# Choosing where to stop recording a photoelectron spectrum

Suppose you want the mean ionization energy of a two-electron ion to within 0.1 eV. Removing one electron suddenly gives a main line, where the remaining electron ends in 1s. It also gives weak shake-up lines, where that electron is excited, and a shake-off continuum, where it leaves too. The mean runs over all of these, so the setting to choose is how far above the main line to record.

The figure calculates the effect of that choice. Both electrons start in the same simple exponential orbital, $e^{-\zeta r}$, and the ion states are exact hydrogen-like ones. The zero of the vertical axis is the mean of the complete spectrum, $-f_{11}$: the energy needed to remove one electron while the other keeps its orbital.

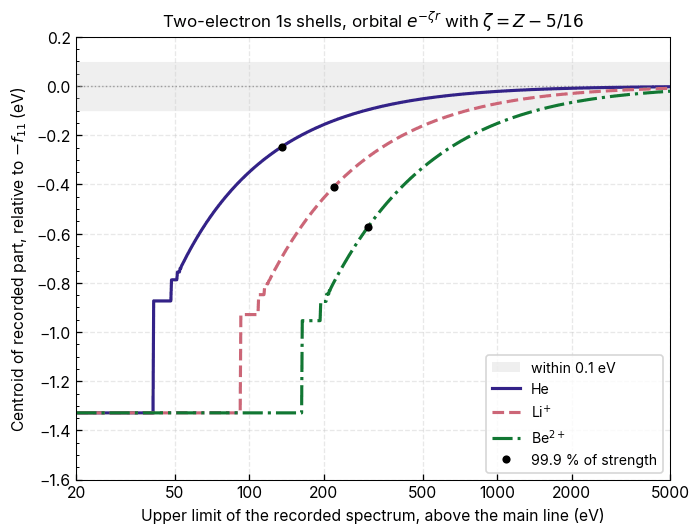

## 1. Read the left end: what is at stake

On the flat part at the left, only the main line has been recorded. Its depth below zero is the error you make by ignoring everything else. All three curves start at the same depth, because the main line lies $(Z-\zeta)^2/2$ hartree below the mean, and $Z-\zeta=5/16$ for every nuclear charge $Z$.

## 2. Separate steps from slopes

A vertical step means that a discrete shake-up line has entered the window. The smooth rise that follows is shake-off. Look at the height where the steps give way to the smooth curve: more than half of the initial error is still there. A window that ends after the last resolved satellite therefore misses most of the correction.

## 3. Do not choose by area

The black dots mark where 99.9 % of the strength has been collected. All three lie outside the grey band.

The dots also show where the missing strength sits. If a fraction $W$ is recorded and its mean is too low by $\Delta$, the unrecorded part must balance it. Its mean lies above $-f_{11}$ by

$$\frac{W\Delta}{1-W}.$$

For He, the dot gives $\Delta\approx0.25$ eV, so the distance is $0.999\times0.25/0.001\approx250$ eV. One part in a thousand matters because it sits so far away. Repeat this for Be$^{2+}$: the same missing area has more than twice the leverage.

## 4. Choose by the band

Follow each curve to the point where it enters the grey band from below, then read down to the energy axis. The axis is logarithmic, so halfway between 200 and 500 is about 320, not 350.

- **He:** about 300 eV.
- **Li$^+$:** about 750 eV.
- **Be$^{2+}$:** read this one yourself. It sets the window if all three species must share one setting.

Can you scale the He value instead of reading each curve? The ion's level spacings grow as $Z^2$, which suggests $300\times(4/2)^2=1200$ eV for Be$^{2+}$. Find 1200 eV on the green curve: it is still below the band. Stretching all energies fourfold stretches the error too, from 0.1 to 0.4 eV, while your tolerance stays at 0.1 eV. The curve shows only about 0.12 eV there because the starting orbital is closer to the ion's own 1s orbital in Be$^{2+}$ ($\zeta/Z$ is 0.92, against 0.84 in He), so less strength leaves the main line. The rule comes close only because this second effect offsets most of the first.

For a different tolerance, draw your own horizontal line. On the He curve, going from an error of 0.2 eV to 0.1 eV takes the window from roughly 160 to 300 eV, so halving the error costs nearly a doubling of the range.

## 5. Turn the window into a photon energy

The photon energy must exceed the main-line ionization energy plus the chosen window. It also needs a generous margin: the curves assume that the photoelectron leaves fast and that the dipole strength is the same for every ion state. Near the upper limit of the window, the photoelectron is slowest, and that is where a small margin does the most harm.

The 0.1 eV covers only the error from stopping early. In a real ion the two electrons are correlated from the start, which moves the complete mean itself. Use the crossing as the window for this model, and budget for that shift separately.